# Long-range limit of the correlation potential: scales and crossovers

## Premises

I work in atomic units, with a nonrelativistic Hamiltonian and a fixed point nucleus of charge $Z$. A core electron at $\mathbf r'$ occupies the hydrogenic $1s$ state $\psi_0$, and an outer electron at $\mathbf r$ moves in the field of the net charge $Q=Z-1$. For the $1snl$ states of Li⁺, $Z=3$. I split the Hamiltonian into

$$h_c=-\tfrac12\nabla'^2-\frac Z{r'},\qquad h=-\tfrac12\nabla^2-\frac Qr,\qquad V=\frac1{|\mathbf r-\mathbf r'|}-\frac1r .$$

I keep the direct interaction to second order in $V$ and leave exchange out. The core states $|k\rangle$ are taken real, their excitation energies are $\Delta_k\ge 3Z^2/8$, and sums over $k$ include the continuum. With $V_k(\mathbf r)=\langle k|V|0\rangle$, the correlation potential is the self-energy

$$\Sigma(E)=-\sum_{k\ne0}V_k\,\frac1{\Delta_k+h-E}\,V_k . \tag{1}$$

An outer state $\psi_{nl}$ with $\varepsilon=-Q^2/2n^2$ is shifted by $\langle\Sigma(\varepsilon)\rangle$. I write $L=l(l+1)$.

Two premises define the long-range limit. First, the outer electron stays outside the core, so I use the multipole series of $V$ for $r>r'$ throughout. Second, $h-E$ is small against $\Delta_k$, so I expand the resolvent and treat the resulting series term by term.

## The expansion

Take real spherical harmonics $C_{\lambda m}$ normalized to $\sum_m C_{\lambda m}^2=1$, and set $f_{\lambda m}=C_{\lambda m}(\hat{\mathbf r})/r^{\lambda+1}$. The monopole cancels against $-1/r$, leaving

$$V=\sum_{\lambda\ge1}\sum_m r'^{\lambda}C_{\lambda m}(\hat{\mathbf r}')\,f_{\lambda m}(\mathbf r).$$

The core is spherical, so different $\lambda m$ do not mix, and it enters through the sums

$$S_{\lambda,p}=\sum_{k\neq0}\frac{|\langle k|r'^\lambda P_\lambda(\cos\theta')|0\rangle|^2}{\Delta_k^{\,p}} .$$

The dipole, quadrupole and octupole polarizabilities are $\alpha_d=2S_{1,1}$, $\alpha_q=2S_{2,1}$ and $\alpha_o=2S_{3,1}$. I define the nonadiabatic coefficients as $\beta=S_{1,2}$, $\beta_q=S_{2,2}$ and $\gamma=S_{1,3}$, with no factor 2. Equation (1) becomes

$$\Sigma=-\sum_{\lambda\ge1}\sum_{j\ge0}(-1)^jS_{\lambda,j+1}\sum_m f_{\lambda m}(h-E)^jf_{\lambda m}. \tag{2}$$

The static terms, $j=0$, are $-S_{\lambda,1}/r^{2\lambda+2}$. For $j=1$ the double commutator $[f,[h,f]]=|\nabla f|^2$ gives

$$f(h-E)f=\tfrac12|\nabla f|^2+\tfrac12\{f^2,h-E\},$$

where the braces denote the anticommutator. Radial and angular derivatives contribute $(\lambda+1)^2$ and $\lambda(\lambda+1)$ to

$$\sum_m|\nabla f_{\lambda m}|^2=\frac{(\lambda+1)(2\lambda+1)}{r^{2\lambda+4}} .$$

The numerator is 6 for the dipole and 15 for the quadrupole. Hence

$$\Sigma=-\frac{\alpha_d}{2r^4}-\frac{\alpha_q-6\beta}{2r^6}+\frac\beta2\{r^{-4},h-E\}+\dots \tag{3}$$

The anticommutator vanishes between eigenstates of $h$ with energy $E$. On this energy shell the first two terms form a local potential, in which the lag of the dipole supplies the repulsion $3\beta/r^6$.

For a closed-shell core with a Hartree–Fock zeroth-order Hamiltonian, the first premise removes the terms that contain a core orbital at the position of the outer electron. The remaining direct self-energy has the form (1), with $k$ a particle–hole pair. The same steps give (3) with

$$\alpha_d=4\sum_{a,b}\frac{|\langle b|z|a\rangle|^2}{\varepsilon_b-\varepsilon_a},$$

where $a$ and $b$ are occupied and virtual spatial orbitals and spin supplies a factor 2. This sum contains no response of the Hartree–Fock field, so pure second order yields the uncoupled Hartree–Fock polarizability. For my one-electron core, $h_c$ is the whole core Hamiltonian, and $\alpha_d$ is the polarizability of the hydrogenic ion itself.

## Dimensional analysis and core coefficients

The core has length scale $1/Z$ and energy scale $Z^2$. Since $S_{\lambda,p}$ has the dimension length$^{2\lambda}$/energy$^p$, it scales as $Z^{-2\lambda-2p}$. The outer electron has scales $1/Q$ and $Q^2$, so the expectation value of $f_{\lambda m}(h-\varepsilon)^jf_{\lambda m}$ scales as $Q^{2\lambda+2+2j}$. Each term of (2) therefore shifts the level by a function of $n$ and $l$ times

$$\eta^{\,2(\lambda+j+1)},\qquad \eta=\frac QZ .$$

One more multipole and one more power of $h-E$ each cost $\eta^2$, which puts $\alpha_q$ and $\beta$ in the same order.

To evaluate the sums I set $s=Zr'$ and use

$$\left(h_c+\tfrac12Z^2\right)g(s)P_\lambda\psi_0=Z^2(D_\lambda g)P_\lambda\psi_0,\qquad D_\lambda g=-\frac{g''}2+\Big(1-\frac1s\Big)g'+\frac{\lambda(\lambda+1)}{2s^2}g .$$

The equations $D_\lambda g_\lambda=s^\lambda$ and $D_1\tilde g=g_1$ have the solutions

$$g_\lambda=\frac{s^{\lambda+1}}{\lambda+1}+\frac{s^\lambda}{\lambda},\qquad \tilde g=\frac{s^3}6+\frac{11s^2}{12}+\frac{11s}6 .$$

Apart from their powers of $Z$, the sums are the ground-state averages $S_{\lambda,1}=\langle s^\lambda g_\lambda\rangle/(2\lambda+1)$, $S_{\lambda,2}=\langle g_\lambda^2\rangle/(2\lambda+1)$ and $S_{1,3}=\langle g_1\tilde g\rangle/3$. With $\langle s^p\rangle=(p+2)!/2^{p+1}$ I obtain

$$\alpha_d=\frac9{2Z^4},\qquad \alpha_q=\frac{15}{Z^6},\qquad \beta=\frac{43}{8Z^6},$$

$$\alpha_o=\frac{525}{4Z^8},\qquad \beta_q=\frac{107}{8Z^8},\qquad \gamma=\frac{319}{24Z^8}.$$

For the Li²⁺ core, $\alpha_d$ = 0.0556, $\alpha_q$ = 0.0206 and $\beta$ = 0.00737 in atomic units. The combination $6\beta-\alpha_q=69/(4Z^6)$ is positive, so the net $r^{-6}$ term is repulsive for every $Z$.

## Large and small distance

In the variable $x=Zr$, the first two terms of the on-shell potential (3) lose their dependence on $Z$:

$$\Sigma=-\frac9{4x^4}\left(1-\frac{23}{6x^2}+\dots\right).$$

The correction is one tenth of the leading term at $x$ = 6.19, which is 2.06 bohr in Li⁺. It equals the leading term at $x=\sqrt{23/6}$, or 0.653 bohr. The fraction of the core charge beyond $x$ is $e^{-2x}(1+2x+2x^2)$, which is 3.77 × 10⁻⁴ at the first radius and 0.251 at the second. The zero of the two-term potential thus lies where my first premise is violated, and I infer no sign change of $\Sigma$ from it.

For small $x$ I take the static part of (1), $\Sigma_0=-\sum_{k\neq0}V_k^2/\Delta_k$, with the full $V$. It is the coefficient of $t^2$ in the core energy under the perturbation $tV$ at fixed $\mathbf r$. At $r=0$ the perturbation changes $Z$ to $Z-t$, apart from a constant, and the energy $-(Z-t)^2/2$ gives $\Sigma_0=-1/2$.

Two corrections enter at order $r^2$. The monopole $1/\max(r,r')$ differs from $1/r'$ by a contact term of strength $-2\pi r^2/3$. Acting on the central density $(Z-t)^3/\pi$, it gives the energy $-\tfrac23tr^2(Z-t)^3$, whose $t^2$ coefficient is $2x^2$. The dipole is $r\cos\theta'/r'^2$, and because $D_1 1=s^{-2}$ it contributes $-x^2\langle s^{-2}\rangle/3=-\tfrac23x^2$. Together,

$$\Sigma_0=-\tfrac12+\tfrac43x^2+\dots$$

The static potential saturates. Its two asymptotes, $-1/2$ and $-9/(4x^4)$, cross at $x=(9/2)^{1/4}$, which is 0.485 bohr in Li⁺.

## Small and large energy offset

Now let $\Sigma(E)$ act on a state of energy $\varepsilon$ at a fixed offset $\omega=\varepsilon-E>-3Z^2/8$. Moving the resolvent past $f_{1m}$ produces derivatives of $f_{1m}$, which fall faster with $r$. The leading term is therefore $-A(\omega)/r^4$, with

$$A(\omega)=\sum_{k\neq0}\frac{|\langle k|z'|0\rangle|^2}{\Delta_k+\omega}.$$

For $|\omega|<3Z^2/8$ the geometric series gives

$$A=\frac{\alpha_d}2-\beta\omega+\gamma\omega^2-\dots,$$

whose linear term is the anticommutator in (3). For $\omega\gg Z^2$, closure with $\langle z'^2\rangle=1/Z^2$ and the Thomas–Reiche–Kuhn sum rule $\sum_k\Delta_k|\langle k|z'|0\rangle|^2=1/2$ give

$$A=\frac1{Z^2\omega}-\frac1{2\omega^2}+\dots$$

The leading asymptotes cross at $\omega=4Z^2/9$, which is 109 eV for Li⁺. If I evaluate $\Sigma$ at the threshold $E=0$ instead of at $\varepsilon$, then $\omega=-Q^2/2n^2$. To first order in $\omega$ this raises the $r^{-4}$ coefficient by the fraction

$$\frac{\beta Q^2}{\alpha_dn^2}=\frac{43\,\eta^2}{36\,n^2}. \tag{4}$$

## Level shifts through order $\eta^8$

I denote the shift of order $\eta^p$ by $W_p$ and write $M_p=\langle r^{-p}\rangle$. Since $\psi_{nl}\propto r^l$ at the origin, $M_p$ is finite for integer $p\le2l+2$. Starting from $M_2=Q^2/[n^3(l+\tfrac12)]$, the finite moments follow from Kramers' relation

$$p\left[L-\tfrac14(p^2-1)\right]M_{p+2}=(2p-1)QM_{p+1}+2(p-1)\varepsilon M_p . \tag{5}$$

For $l\ge1$ the leading shift is

$$W_4=-\frac{\alpha_d}2M_4=-\frac{9\eta^4\,(3-L/n^2)}{8n^3(l+\frac12)L(L-\frac34)} . \tag{6}$$

For $l\ge2$ the next is $W_6=\tfrac12(6\beta-\alpha_q)M_6$, and I measure it by

$$\rho=-\frac{W_6}{W_4}=\frac{23\eta^2}{24}\,\frac{35-5(6L-5)/n^2+3L(L-2)/n^4}{(3-L/n^2)(L-2)(L-\frac{15}4)} . \tag{7}$$

To find where (3) ceases to be a decreasing sequence of terms, I also need $W_8$, which is finite for $l\ge3$. It collects $(\lambda,j)=(3,0)$, $(2,1)$ and $(1,2)$ from (2). The last of these is $-\gamma J$, with $J=\sum_i\|(h-\varepsilon)f_i\psi\|^2$ and $f_i=r_i/r^3$.

The $f_i$ are harmonic for $r>0$, so $(h-\varepsilon)f_i\psi=-\nabla f_i\cdot\nabla\psi$. The matrix of their derivatives is $(1-3\hat{\mathbf r}\hat{\mathbf r})/r^3$, with square $(1+3\hat{\mathbf r}\hat{\mathbf r})/r^6$. With $\nabla_\perp$ the angular part of the gradient,

$$J=\int\frac{4|\nabla\psi|^2-3|\nabla_\perp\psi|^2}{r^6}\,d^3r=8\varepsilon M_6+8QM_7+(60-3L)M_8 .$$

Here the angular integral is $LM_8$, and integration by parts gives $\int r^{-6}|\nabla\psi|^2d^3r=15M_8+2\varepsilon M_6+2QM_7$. Eliminating $\varepsilon M_6$ with (5) at $p=6$, I find

$$W_8=\frac45Q\gamma M_7+\left[\frac{15\beta_q-\alpha_o}2-18\gamma\Big(1+\frac L{10}\Big)\right]M_8 . \tag{8}$$

This is the $\eta^8$ term of the second-order direct shift. I measure it by $\sigma=-W_8/W_6$.

## Limits in $n$ and $l$

**Large $n$ at fixed $l$.** By (6), $W_4$ scales as $n^{-3}$ with the correction factor $1-L/(3n^2)$. The ratio (7) tends to a constant:

$$\rho=\rho_\infty\left[1-\frac{11L-15}{21n^2}+\dots\right],\qquad \rho_\infty=\frac{805\,\eta^2}{72\,(L-2)(L-\frac{15}4)} .$$

At $\varepsilon=0$, relation (5) gives $M_7/M_6=9Q/[5(L-6)]$ and $M_8/M_7=11Q/[6(L-\tfrac{35}4)]$. Inserting these in (8),

$$\sigma_\infty=\frac{11\,\eta^2\,(58L+817)}{92\,(L-6)(L-\frac{35}4)} .$$

Raising $n$ therefore does not make the higher terms vanish relative to the first.

**Large $l$, with $n^2\gg L$.** The two ratios fall at different rates:

$$\rho_\infty=\frac{805\,\eta^2}{72L^2}\Big(1+\frac{23}{4L}+\dots\Big),\qquad \sigma_\infty=\frac{319\,\eta^2}{46L}\Big(1+\frac KL+\dots\Big),$$

with $K$ = 28.8. The leading part of $\sigma_\infty$ equals $9\gamma Q^2/[(6\beta-\alpha_q)L]$. At large $l$ the first correction to the local potential (3) thus comes from the second nonadiabatic dipole term, while $\alpha_o$ and $\beta_q$ enter one power of $L$ later.

**Small $l$.** Both ratios decrease monotonically with $L$ above their poles. Treating $l$ as continuous, I find for Li⁺ that $\rho_\infty=1$ at $l$ = 1.85 and $\sigma_\infty=1$ at $l$ = 3.69. The three terms therefore decrease in magnitude at the series limit for $l\ge4$. For $l=0$, 1 and 2 the first divergent shifts are $W_4$, $W_6$ and $W_8$ respectively, and each divergence comes from $r\to0$, where the first premise is violated.

**Smallest $n$ at fixed $l$.** For circular states, $n=l+1$, equations (6) and (7) reduce to

$$W_4=-\frac{9\eta^4}{4n^5(n-\frac12)(n-1)(n-\frac32)},\qquad \rho=\frac{23\eta^2}{6n^2(n-2)(n-\frac52)} .$$

At large $n$ these scale as $n^{-8}(1+3/n+\dots)$ and $n^{-4}(1+9/(2n)+\dots)$. The passage from the $n^{-3}$ law to the circular regime is governed by $L/n^2$, which runs from 0 towards 1.

## Limits in $Z$

At fixed $n$ and $l$, both $\rho$ and $\sigma$ are proportional to $\eta^2$, and $W_4$ is proportional to $\eta^4$. Treating $Z$ as continuous,

$$\eta^p=Q^p(1-pQ+\dots)\quad(Q\ll1),\qquad \eta^p=1-\frac pZ+\dots\quad(Z\gg1).$$

For small $Q$ the orbit recedes from the core and both ratios vanish as $Q^2$. For large $Z$ the orbit and the core shrink together, so each $W_p$ tends to a constant while the binding energy grows as $Q^2$. The asymptotes $\eta=Q$ and $\eta=1$ cross at $Q=1$, and Li⁺, with $\eta=2/3$, lies on the saturating side.

Raising $Z$ increases both ratios. For the $d$ series, $\rho_\infty$ rises from 0.552 in Li⁺ to 1.24 as $Z\to\infty$, passing through 1 at $Z$ = 9.73.

## Numbers for Li⁺

I evaluate (6), (7) and (8) at $n$ = 10 and express the shifts as frequencies.

| $l$ | $W_4$ (MHz) | $W_6$ (MHz) | $W_8$ (MHz) | $\rho$ | $\sigma$ |
|---|---|---|---|---|---|
| 2 | −5.46 × 10⁴ | 2.94 × 10⁴ | diverges | 0.539 | undefined |
| 3 | −8910 | 506 | −2010 | 0.0568 | 3.97 |
| 4 | −2360 | 36.1 | −22.1 | 0.0153 | 0.612 |
| 5 | −818 | 4.65 | −1.06 | 0.00569 | 0.229 |
| 6 | −335 | 0.837 | −0.0945 | 0.00250 | 0.113 |
| 7 | −154 | 0.184 | −0.0116 | 0.00120 | 0.0628 |

At $l=3$, $W_6$ is less than a tenth of $|W_4|$, yet $|W_8|$ exceeds $W_6$. A small $\rho$ is therefore not sufficient for the terms to decrease. In the rows with $l\ge4$ they do decrease, and $W_8$ cancels part of $W_6$.

From which $l$ on do the three terms decrease, and does the answer depend on $n$? I plot $\rho$ and $\sigma$ for Li⁺ against a continuous $l$, at $n$ = 10 and at the series limit. Over this range $\rho$ stays far below 1, so the boundary is set by $\sigma$, which passes through 1 at $l$ = 3.69 at the series limit and at only slightly smaller $l$ for $n$ = 10.

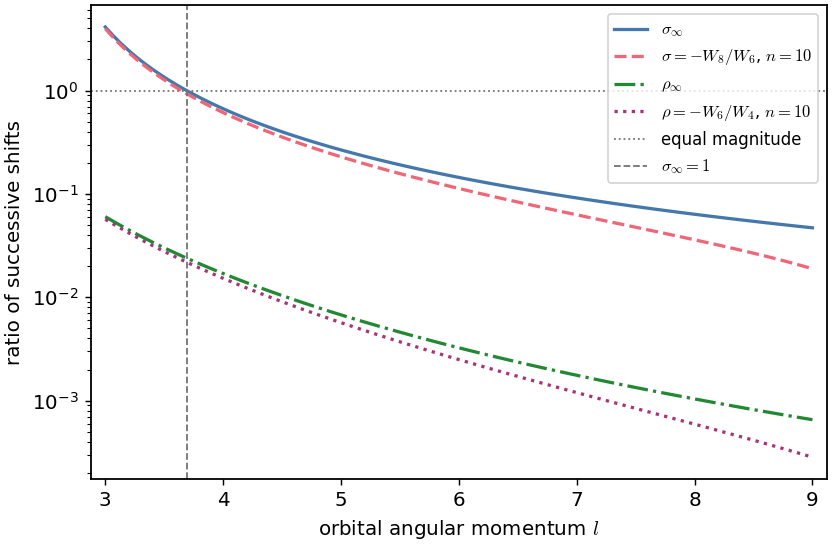

The off-shell fraction (4) is 0.00531 at this $n$, which exceeds $\rho$ for $l=6$ and $l=7$. For these states, evaluating $\Sigma$ at threshold instead of at the level's own energy changes the shift by more than the whole $r^{-6}$ term.